# Maximum dissolution contrast with a finite rate floor

In a positive-tone, chemically amplified resist, let $m$ be the local fraction of groups that are still protected and $x=1-m$ the fraction that has been deprotected. The local development rate is modelled as

$$R(x)=R_{\min}+A\,\frac{x^n}{a+x^n},\qquad 0\le x\le 1,$$

with constants $R_{\min}>0$, $A>0$, $a>0$ and $n>0$. Unexposed film without stray deprotection has $x=0$ and dissolves at the floor rate $R_{\min}$. This is the dark erosion rate. The dissolution contrast is defined here as the logarithmic slope

$$\gamma(x)=\frac{d\ln R}{d\ln x}.$$

**Result.** Write $R_s=R_{\min}+A$. Then the largest contrast is

$$\gamma_{\max}=n\,\tanh\!\left(\tfrac14\ln\frac{R_s}{R_{\min}}\right)=n\,\frac{\sqrt{R_s}-\sqrt{R_{\min}}}{\sqrt{R_s}+\sqrt{R_{\min}}},$$

and it is reached where

$$R=\sqrt{R_{\min}R_s},\qquad x=x_*=\left(a\sqrt{R_{\min}/R_s}\right)^{1/n},$$

provided that $x_*\le 1$.

The rate $R_s$ is an extrapolated saturation rate: the formula approaches it for $x\to\infty$. The fully deprotected film has the lower rate $R(1)=R_{\min}+A/(1+a)$.

Two derivations follow. The first treats the rate itself as the variable and finds a maximum by calculus. The second treats $\ln x$ as the variable and finds the maximum from a hyperbolic identity, with no stationarity condition.

## Derivation 1: the slope as a function of the rate

**Step 1: remove $x$.** Define the normalised rate above the floor,

$$w=\frac{R-R_{\min}}{A}=\frac{x^n}{a+x^n}.$$

For $x>0$ it lies between 0 and 1. Since $1-w=a/(a+x^n)$,

$$\frac{w}{1-w}=\frac{x^n}{a},\qquad \ln\frac{w}{1-w}=n\ln x-\ln a.$$

The derivative of $\ln[w/(1-w)]$ with respect to $w$ is $1/[w(1-w)]$. Differentiating both sides with respect to $\ln x$ therefore gives

$$\frac{dw}{d\ln x}=n\,w(1-w).$$

The constant $a$ has dropped out.

**Step 2: return to the rate.** With $R-R_{\min}=Aw$ and $R_s-R=A(1-w)$,

$$\frac{dR}{d\ln x}=\frac{n}{A}\,(R-R_{\min})(R_s-R).$$

The first factor vanishes at the floor and the second at saturation. Dividing by $R$ turns the left side into $\gamma$:

$$\gamma=\frac{n}{A}\,\frac{(R-R_{\min})(R_s-R)}{R}
=\frac{n}{A}\left(R_s+R_{\min}-R-\frac{R_{\min}R_s}{R}\right).$$

**Step 3: find the maximum.** Differentiate with respect to $R$:

$$\frac{d\gamma}{dR}=\frac{n}{A}\left(\frac{R_{\min}R_s}{R^2}-1\right).$$

This is positive for $R<\sqrt{R_{\min}R_s}$ and negative for $R>\sqrt{R_{\min}R_s}$. The geometric mean lies between $R_{\min}$ and $R_s$, so $\gamma$ rises up to that rate and falls beyond it. The stationary point is the global maximum over the interval $R_{\min}<R<R_s$.

**Step 4: insert the rate.** At $R=\sqrt{R_{\min}R_s}$ the last two terms in the bracket are equal, and

$$\gamma_{\max}=\frac{n}{A}\left(R_s+R_{\min}-2\sqrt{R_{\min}R_s}\right)
=n\,\frac{(\sqrt{R_s}-\sqrt{R_{\min}})^2}{R_s-R_{\min}}.$$

The denominator factors as $(\sqrt{R_s}-\sqrt{R_{\min}})(\sqrt{R_s}+\sqrt{R_{\min}})$. One factor cancels:

$$\gamma_{\max}=n\,\frac{\sqrt{R_s}-\sqrt{R_{\min}}}{\sqrt{R_s}+\sqrt{R_{\min}}}.$$

Now divide numerator and denominator by $(R_{\min}R_s)^{1/4}$. With $\Lambda=\ln(R_s/R_{\min})$ this gives

$$\gamma_{\max}=n\,\frac{e^{\Lambda/4}-e^{-\Lambda/4}}{e^{\Lambda/4}+e^{-\Lambda/4}}=n\tanh\frac{\Lambda}{4}.$$

**Step 5: locate the maximum in $x$.** At the geometric-mean rate,

$$\frac{w}{1-w}=\frac{R-R_{\min}}{R_s-R}
=\frac{\sqrt{R_{\min}}\,(\sqrt{R_s}-\sqrt{R_{\min}})}{\sqrt{R_s}\,(\sqrt{R_s}-\sqrt{R_{\min}})}
=\sqrt{\frac{R_{\min}}{R_s}}.$$

Step 1 equates this ratio to $x^n/a$, which yields the stated $x_*$. If $x_*\le1$, the maximum lies in the physical range and the derivation is complete.

## Derivation 2: two shifted steps in $\ln x$

**Step 1: write the rate as a quotient.** Put both terms of the rate law over one denominator:

$$R=\frac{aR_{\min}+R_s x^n}{a+x^n}.$$

For $x>0$ define $s=n\ln x-\ln a$, so that $x^n/a=e^s$. With $\Lambda=\ln(R_s/R_{\min})$,

$$R=R_{\min}\,\frac{1+e^{s+\Lambda}}{1+e^{s}},$$

$$\ln R=\ln R_{\min}+\ln(1+e^{s+\Lambda})-\ln(1+e^s).$$

**Step 2: read the contrast as a difference.** Since $ds=n\,d\ln x$, and the derivative of $\ln(1+e^t)$ is the logistic function $\sigma(t)=1/(1+e^{-t})$,

$$\gamma=n\left[\sigma(s+\Lambda)-\sigma(s)\right].$$

The first step describes the rate leaving its floor. The second describes its saturation. Their centres are $\Lambda$ apart on the $s$ axis.

**Step 3: centre the variable.** Use $\sigma(t)=\tfrac12[1+\tanh(t/2)]$ and measure $s$ from the midpoint between the two centres, $y=s+\Lambda/2$. Because $\tanh$ is odd,

$$\gamma=\frac n2\left[\tanh\!\left(\frac\Lambda4+\frac y2\right)+\tanh\!\left(\frac\Lambda4-\frac y2\right)\right].$$

**Step 4: combine the terms.** For any real $p$ and $q$,

$$\tanh p+\tanh q=\frac{\sinh(p+q)}{\cosh p\cosh q}
=\frac{2\sinh(p+q)}{\cosh(p+q)+\cosh(p-q)}.$$

Here $p+q=\Lambda/2$ and $p-q=y$. Hence

$$\gamma=n\,\frac{\sinh(\Lambda/2)}{\cosh(\Lambda/2)+\cosh y}.$$

This is the whole contrast curve, and it is symmetric in $y$.

**Step 5: read off the maximum.** Since $A>0$, $\Lambda>0$ and the numerator is positive. The inequality $\cosh y\ge1$, with equality at $y=0$, gives

$$\gamma\le n\,\frac{\sinh(\Lambda/2)}{\cosh(\Lambda/2)+1}=n\tanh\frac\Lambda4.$$

The last equality is the half-argument identity $\tanh(t/2)=\sinh t/(1+\cosh t)$ with $t=\Lambda/2$.

**Step 6: locate the maximum.** At $y=0$, $s=-\Lambda/2$. Therefore $x_*^n/a=e^{-\Lambda/2}=\sqrt{R_{\min}/R_s}$, and

$$R=R_{\min}\,\frac{1+e^{\Lambda/2}}{1+e^{-\Lambda/2}}=R_{\min}e^{\Lambda/2}=\sqrt{R_{\min}R_s}.$$

Again the point is available when $x_*\le1$.

## What each route assumes

### Premises shared by both

- The four constants do not depend on $x$, and the derivative is taken at fixed developer, temperature and depth.
- The floor adds to the deprotection-driven rate, and $R_{\min}$, $A$, $a$ and $n$ are positive.
- The maximum over physical compositions is $\gamma_{\max}$ when $x_*\le1$, which is the condition $a\le\sqrt{R_s/R_{\min}}$. Since $R_s>R_{\min}$, any $a\le1$ satisfies it.

If $x_*>1$, every physical $x$ has $y<0$. Then $\cosh y$ falls and $\gamma$ rises all the way to $x=1$. The largest physical contrast is the endpoint value

$$\gamma(1)=\frac{n\,a\,A}{(1+a)(aR_{\min}+R_s)},$$

which follows by inserting $R(1)=(aR_{\min}+R_s)/(1+a)$ into the slope formula of Derivation 1. It is lower than $n\tanh(\Lambda/4)$, so the latter remains an upper bound.

### Premises specific to Derivation 1

This route needs $R$ to serve as a coordinate. That is justified because $dR/d\ln x>0$ between floor and saturation, so each such rate belongs to one $x$. It also needs the first-order equation $dw/d\ln x=nw(1-w)$ with constant $n$.

The closed rate law is sufficient for that equation. Conversely, integrating the equation for $0<w<1$ gives $\ln[w/(1-w)]=n\ln x+\text{constant}$. Naming the constant $-\ln a$ restores the rate law. The height of the maximum follows from the differential equation, while its position in $x$ also needs the integration constant.

### Premises specific to Derivation 2

This route starts from the closed rate law and needs $x>0$ so that $\ln x$ exists. It does not need $R$ to be invertible. The power law enters through $ds/d\ln x=n$.

If $x^n/a$ is replaced by another positive, increasing, differentiable function $u(x)$, set $s=\ln u$. The chain rule then gives

$$\gamma=\frac{d\ln u}{d\ln x}\left[\sigma(s+\Lambda)-\sigma(s)\right]
\le\frac{d\ln u}{d\ln x}\,\tanh\frac\Lambda4.$$

The floor factor survives, but the local slope of $u$ takes the place of $n$. The maximum of $\gamma$ then need not lie at the geometric-mean rate, because the prefactor can vary with $x$.

### Why the additive floor matters

Suppose instead that the rate were the larger of $R_{\min}$ and $Aw$. Below the switch the slope is zero. Above it, $\gamma=n(1-w)$, which decreases with $w$. The largest one-sided slope is therefore found just above the switch, where $w=R_{\min}/A$, and equals $n(1-R_{\min}/A)$, provided that the switch lies below $x=1$. The tanh formula thus belongs to the sum of the two rates, not to a switch between them.

## Worked example: a thin EUV film with dark erosion

Take a model EUV resist film 30 nm thick. In a made-up test, unexposed film loses 3 nm during 30 s of development, or 10 % of its thickness. With a constant dark rate,

$R_{\min}$ = 0.100 nm/s.

The other parameters are assumed: $A$ = 24 nm/s, $a$ = 0.2 and $n$ = 6. All results below belong to this model film.

| Quantity | Value |
|---|---|
| Saturation rate $R_s$ | 24.1 nm/s |
| Fully deprotected rate $R(1)$ | 20.1 nm/s |
| Rate at maximum contrast | 1.55 nm/s |
| Deprotected fraction $x_*$ | 0.484 |
| Maximum contrast $\gamma_{\max}$ | 5.27 |

The maximum lies inside the physical range. For the same $R_{\min}$ and $A$, it would leave that range if $a$ exceeded 15.5. With an assumed $a$ of 40, for example, the largest physical contrast is the endpoint value 5.00.

If the floor acted as a switch, the original parameters would give a largest slope of 5.97 instead of 5.27.

### How dark loss lowers the contrast

Keep $A$, $a$, $n$ and the development time fixed, and change the dark loss:

| Dark loss (nm) | $\gamma_{\max}$ | $x_*$ |
|---|---|---|
| 1 | 5.57 | 0.442 |
| 3 | 5.27 | 0.484 |
| 9 | 4.80 | 0.530 |

More dark erosion lowers the maximum and moves it to a larger deprotected fraction. Both trends follow from $R_s/R_{\min}=1+A/R_{\min}$, which decreases as $R_{\min}$ rises at fixed $A$.

Dark loss takes the values 1, 3 and 9 nm in the plotted curves of $\gamma(x)$, with $A$ = 24 nm/s, $a$ = 0.2, $n$ = 6 and a development time of 30 s held fixed. The contrast lost to a higher floor is mainly on the rising side of the peak, while the curves nearly merge towards full deprotection.

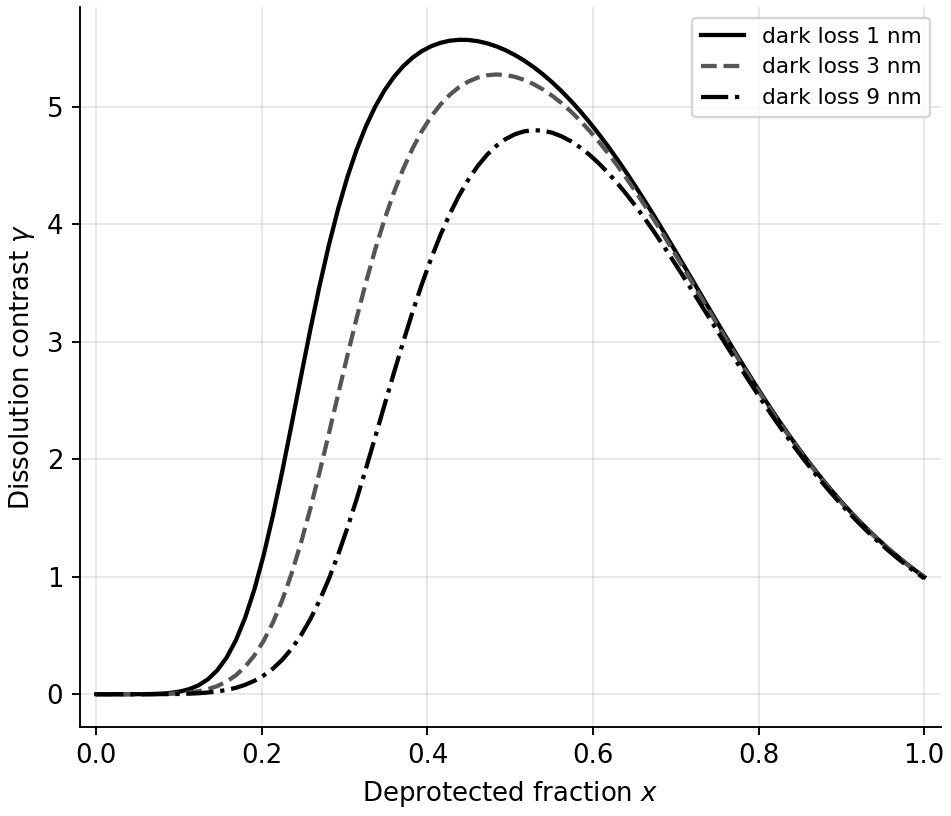

The shortfall from $n$ is

$$n-\gamma_{\max}=\frac{2n\,\sqrt{R_{\min}/R_s}}{1+\sqrt{R_{\min}/R_s}}.$$

To leading order in a small floor ratio, it is proportional to the square root of that ratio. Lowering $R_{\min}/R_s$ by a factor of four then halves the shortfall.

### The dark loss allowed by a contrast target

Let the target be $\gamma_{\max}\ge gn$ with $0<g<1$. Solving the square-root form of the result for the rate ratio gives

$$\frac{R_s}{R_{\min}}\ge\left(\frac{1+g}{1-g}\right)^2.$$

Subtract 1 from both sides and use $R_s-R_{\min}=A$:

$$R_{\min}\le A\,\frac{(1-g)^2}{4g}.$$

For $g$ = 0.95, the model film may have a dark rate of at most 0.0158 nm/s. Over the same development time this is a loss of 0.474 nm. The stated film exceeds that limit. Raising $n$ would raise its contrast, but it would not change the fraction $\gamma_{\max}/n$ at fixed $R_{\min}$ and $A$.

### The useful range of deprotection

The curve from Derivation 2 also gives the range in which $\gamma\ge f\gamma_{\max}$, where $0<f<1$. Put $C=\cosh(\Lambda/2)$. The condition becomes

$$\cosh y\le\frac{C+1}{f}-C.$$

Because $y=n\ln(x/x_*)$, the two limits are

$$x_\pm=x_*\exp\!\left[\pm\frac1n\operatorname{arcosh}\!\left(\frac{C+1}{f}-C\right)\right].$$

For $f$ = 0.9, the model film keeps this contrast between $x$ = 0.390 and $x$ = 0.602. Both limits lie in the physical range.

### A bound on the rate ratio across an edge

Consider two points with deprotected fractions $x_1<x_2$. Integrating $\gamma\le\gamma_{\max}$ over $\ln x$ gives

$$\ln\frac{R(x_2)}{R(x_1)}=\int_{\ln x_1}^{\ln x_2}\gamma\,d\ln x
\le\gamma_{\max}\ln\frac{x_2}{x_1},$$

and therefore

$$\frac{R(x_2)}{R(x_1)}\le\left(\frac{x_2}{x_1}\right)^{\gamma_{\max}}.$$

For chosen fractions of 0.4 and 0.6 on the two sides of a line edge, the bound is 8.49. The rate law gives a ratio of 7.98. The floor thus limits the development selectivity that a given deprotection profile can produce.